\section*{Radial release time of a sacrificial oxide layer}

\subsection*{1. Geometry, conventions, premises}

An oxide layer of uniform height $h$ lies between a flat floor and a flat roof. The roof has a circular etch hole of radius $a$. HF solution enters through the hole and removes the oxide sideways. At time $t$ the oxide is gone for $r<R(t)$ and intact for $r>R(t)$, with $r$ measured from the hole axis. The release time of a cavity of radius $R_p$ is the time at which $R=R_p$.

Premises:
\begin{enumerate}
\item Floor and roof are inert and impermeable. The front is a vertical cylinder concentric with the hole.
\item The clock starts with the oxide below the hole already removed: $R(0)=a$.
\item The total HF concentration at $r=a$ is held at $C_b$.
\item Front kinetics are first order. With $C$ the total HF concentration,
\begin{equation}
v\equiv\frac{dR}{dt}=k\,C(R,t). \label{kin}
\end{equation}
Here $k$ is a velocity per concentration, with unit m$^4$\,mol$^{-1}$\,s$^{-1}$.
\item Removing unit volume of oxide consumes $\beta$ moles of HF. The parameters $\beta$, $k$ and the diffusivity $D$ are constant, and HF reacts at the front alone.
\item The limit $C_b/\beta\to0$ is taken at fixed $\beta k a/D$ and fixed $R_p/a$.
\end{enumerate}

The front consumes HF uniformly over the height, and no HF crosses floor or roof. A concentration independent of height therefore meets all the boundary conditions, and the problem is one-dimensional in $r$.

\subsection*{2. Reduction to steady diffusion}

Let $u(r,t)$ be the radial velocity of the liquid. Conservation of HF in $a<r<R$ reads
\begin{equation}
\frac{\partial C}{\partial t}+\frac1r\frac{\partial (r u C)}{\partial r}
=\frac{D}{r}\frac{\partial}{\partial r}\!\left(r\frac{\partial C}{\partial r}\right). \label{full}
\end{equation}
The front moves outward at speed $v$, so the HF flux relative to it is the total flux minus $vC$. This flux supplies the reaction:
\begin{equation}
-D\frac{\partial C}{\partial r}+(u-v)C=\beta v\qquad (r=R). \label{fullbc}
\end{equation}
Scale with
\begin{equation}
x=\frac ra,\quad X=\frac Ra,\quad c=\frac{C}{C_b},\quad \tau=\frac{kC_b t}{a},\quad w=\frac{u}{kC_b},
\end{equation}
and define
\begin{equation}
\varepsilon=\frac{C_b}{\beta},\qquad \Lambda=\frac{\beta k a}{D},\qquad\text{so that}\qquad \frac{kC_b a}{D}=\varepsilon\Lambda .
\end{equation}
Multiply \eqref{full} by $a^2/(DC_b)$ and \eqref{fullbc} by $a/(DC_b)$. By \eqref{kin}, $v=kC_b\,c$ at the front. Hence
\begin{align}
\varepsilon\Lambda\left[\frac{\partial c}{\partial\tau}+\frac1x\frac{\partial(xwc)}{\partial x}\right]
&=\frac1x\frac{\partial}{\partial x}\!\left(x\frac{\partial c}{\partial x}\right),\\
-\frac{\partial c}{\partial x}+\varepsilon\Lambda\,(w-c)\,c&=\Lambda c\qquad(x=X).
\end{align}
Take $c$, $w$ and the derivatives in the bracket to be bounded. As $\varepsilon\to0$ at fixed $\Lambda$, the storage and flow terms vanish. In dimensional form there remain
\begin{equation}
\frac{d}{dr}\!\left(r\frac{dC}{dr}\right)=0,\qquad C(a)=C_b,\qquad -D\frac{dC}{dr}\Big|_{R}=\beta k\,C(R). \label{qs}
\end{equation}
Time enters through $R(t)$.

\subsection*{3. Concentration at the front}

Integrate the first equation in \eqref{qs} once. The product $-Dr\,dC/dr$ has a value $A$ independent of $r$. This states that the same amount of HF per unit time crosses every cylinder between hole and front. A second integration from $a$, with $C(a)=C_b$, gives
\begin{equation}
C(r)=C_b-\frac{A}{D}\ln\frac ra. \label{log}
\end{equation}
The front condition fixes $A$:
\begin{equation}
A=R\left(-D\frac{dC}{dr}\right)_{R}=R\,\beta k\,C_s,\qquad C_s\equiv C(R).
\end{equation}
Introduce the length
\begin{equation}
\ell=\frac{D}{\beta k},\qquad\text{so that}\qquad \frac AD=\frac{R\,C_s}{\ell}.
\end{equation}
Set $r=R$ in \eqref{log}:
\begin{equation}
C_s=C_b-\frac{R}{\ell}\,C_s\ln\frac Ra
\quad\Longrightarrow\quad
C_s=\frac{C_b}{1+\dfrac{R}{\ell}\ln\dfrac Ra}. \label{cs}
\end{equation}
Put $A$ back into \eqref{log} to obtain the full profile:
\begin{equation}
C(r)=C_b\left[1-\frac{R\ln(r/a)}{\ell+R\ln(R/a)}\right],\qquad a\le r\le R .
\end{equation}

\subsection*{4. Motion of the front and release time}

Insert \eqref{cs} into \eqref{kin}:
\begin{equation}
\frac{dR}{dt}=\frac{kC_b}{1+\dfrac{R}{\ell}\ln\dfrac Ra}. \label{speed}
\end{equation}
The denominator equals 1 at $R=a$ and grows with $R$. The front starts at speed $kC_b$ and slows down as it advances.

Separate variables and integrate from $R(0)=a$ to $R(t)=r$. From here on $r$ denotes the front radius and $r'$ the integration variable:
\begin{equation}
kC_b\,t=\int_a^{r}\left(1+\frac{r'}{\ell}\ln\frac{r'}{a}\right)dr' .
\end{equation}
The first term gives $r-a$. Integrate the second by parts, differentiating the logarithm:
\begin{equation}
\int_a^r r'\ln\frac{r'}a\,dr'
=\left[\frac{r'^2}{2}\ln\frac{r'}a\right]_a^r-\int_a^r\frac{r'}{2}\,dr'
=\frac{r^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}. \label{int}
\end{equation}
The boundary term at $a$ vanishes because $\ln1=0$. With $1/\ell=\beta k/D$,
\begin{equation}
\boxed{\;t(r)=\frac{1}{kC_b}\left[r-a+\frac{\beta k}{D}\left(\frac{r^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}\right)\right]\;} \label{main}
\end{equation}
The release time is $t(R_p)$. The height $h$ does not appear, because supply and consumption are both proportional to it.

\subsection*{5. Consequences}

\textbf{Two additive times.} Equation \eqref{main} splits into $t=t_k+t_D$ with
\begin{equation}
t_k=\frac{r-a}{kC_b},\qquad
t_D=\frac{\beta}{DC_b}\left(\frac{r^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}\right).
\end{equation}
The kinetic part $t_k$ does not contain $D$. The diffusion part $t_D$ does not contain $k$. Both scale as $1/C_b$ at fixed $k$, $D$ and $\beta$.

\textbf{Comparison with a straight edge.} Let the opening be a long straight edge and $s$ the undercut. Under the same premises the steady profile is linear, and flux balance gives $D(C_b-C_s)/s=\beta kC_s$. Hence $C_s=C_b/(1+s/\ell)$, and integration of $ds/dt=kC_s$ gives
\begin{equation}
t_{\rm edge}=\frac{1}{kC_b}\left(s+\frac{s^2}{2\ell}\right). \label{edge}
\end{equation}
For the hole, write $r=a+s$ and call the integral \eqref{int} $f(s)$. Then
\begin{equation}
f(0)=0,\qquad f'(0)=0,\qquad f''(s)=1+\ln\frac{a+s}{a}.
\end{equation}
Since $f''(0)=1$, the leading term for $s\ll a$ is $f\simeq s^2/2$, and \eqref{main} reduces to \eqref{edge}. Since $f''>1$ for $s>0$, two integrations give $f>s^2/2$. For equal undercut the hole therefore needs more time than the straight edge: the front lengthens as it advances, while the supply perimeter $2\pi a$ stays fixed.

\textbf{Effect of the hole radius.} Differentiate \eqref{main} with respect to $a$ at fixed cavity radius $r=R_p$:
\begin{equation}
kC_b\,\frac{\partial t}{\partial a}=-1-\frac{R_p^2-a^2}{2a\ell}<0 .
\end{equation}
A wider hole shortens the release. The first term is the shorter etch path, and the second is the easier supply.

\textbf{Half-speed radius.} By \eqref{speed} the front has lost half its initial speed when $R\ln(R/a)=\ell$. Put $y=\ln(R/a)$, so that $y\,e^{y}=\ell/a$. The solution is $y=W(\ell/a)$, with $W$ the principal Lambert function, and
\begin{equation}
R_{1/2}=a\,e^{W(\ell/a)}=\frac{\ell}{W(\ell/a)} . \label{half}
\end{equation}

\subsection*{6. Numerical illustration}

A model thermal oxide cavity of radius $R_p=$ 200 $\mu$m is etched from an opening of diameter 20 $\mu$m, so $a=$ 10 $\mu$m. The HF concentration at the hole is $C_b=$ 10000 mol/m$^3$.

Assumed model parameters:
\begin{itemize}
\item initial front speed $kC_b=$ 20 nm/s;
\item diffusivity $D=$ 10⁻⁹ m$^2$/s;
\item oxide density 2.2 × 10²² SiO$_2$ units per cm$^3$;
\item consumption of 6 HF per SiO$_2$ unit, from the assumed overall reaction SiO$_2$ + 6\,HF $\to$ H$_2$SiF$_6$ + 2\,H$_2$O.
\end{itemize}

\textbf{Derived parameters.} The HF demand is the number of HF molecules per oxide volume divided by the Avogadro constant: $\beta=$ 2.19 × 10⁵ mol/m$^3$. The rate coefficient is $k=$ 2.00 × 10⁻¹² m$^4$\,mol$^{-1}$\,s$^{-1}$. These give $\ell=D/(\beta k)=$ 2280 $\mu$m. The coefficient of the terms dropped in Section 2 is $\varepsilon\Lambda=kC_ba/D=$ 2.00 × 10⁻⁴.

\textbf{Bracket of \eqref{main}.} The path term is $R_p-a=$ 190 $\mu$m. The integral \eqref{int} is 4.99 × 10⁴ $\mu$m$^2$. Divided by $\ell$ it adds 21.9 $\mu$m to the path term.

\textbf{Times.} Division by $kC_b$ gives

\begin{center}
\begin{tabular}{lr}
Contribution & Time (s)\\ \hline
Kinetic part $t_k$ & 9500\\
Diffusion part $t_D$ & 1095\\
Release time $t(R_p)$ & 1.059 × 10⁴\\ \hline
Straight edge, same undercut & 9896
\end{tabular}
\end{center}

Diffusion accounts for 10.3 \% of the release time. When the front reaches $R_p$, \eqref{cs} gives $C_s/C_b=$ 0.792, which is also the ratio of final to initial front speed. The half-speed radius \eqref{half} is 565 $\mu$m. It exceeds $R_p$, so this model cavity is released before the front has lost half its initial speed.

How does the release time grow with the cavity radius, and how much of it is due to diffusion? The plot shows $t(R_p)$, its kinetic part $t_k$ and the time for a straight edge with the same undercut $R_p-a$, with $a=$ 10 $\mu$m, $kC_b=$ 20 nm/s and $\ell=$ 2280 $\mu$m held fixed. The three curves lie close together for small cavities and separate as $R_p$ grows; the gap between the hole curve and the kinetic part is the diffusion time $t_D$, and it widens faster than the corresponding gap for the straight edge.

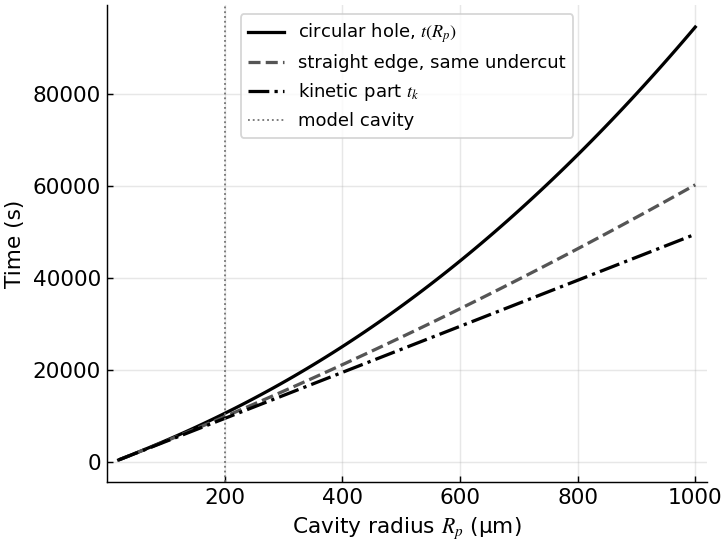

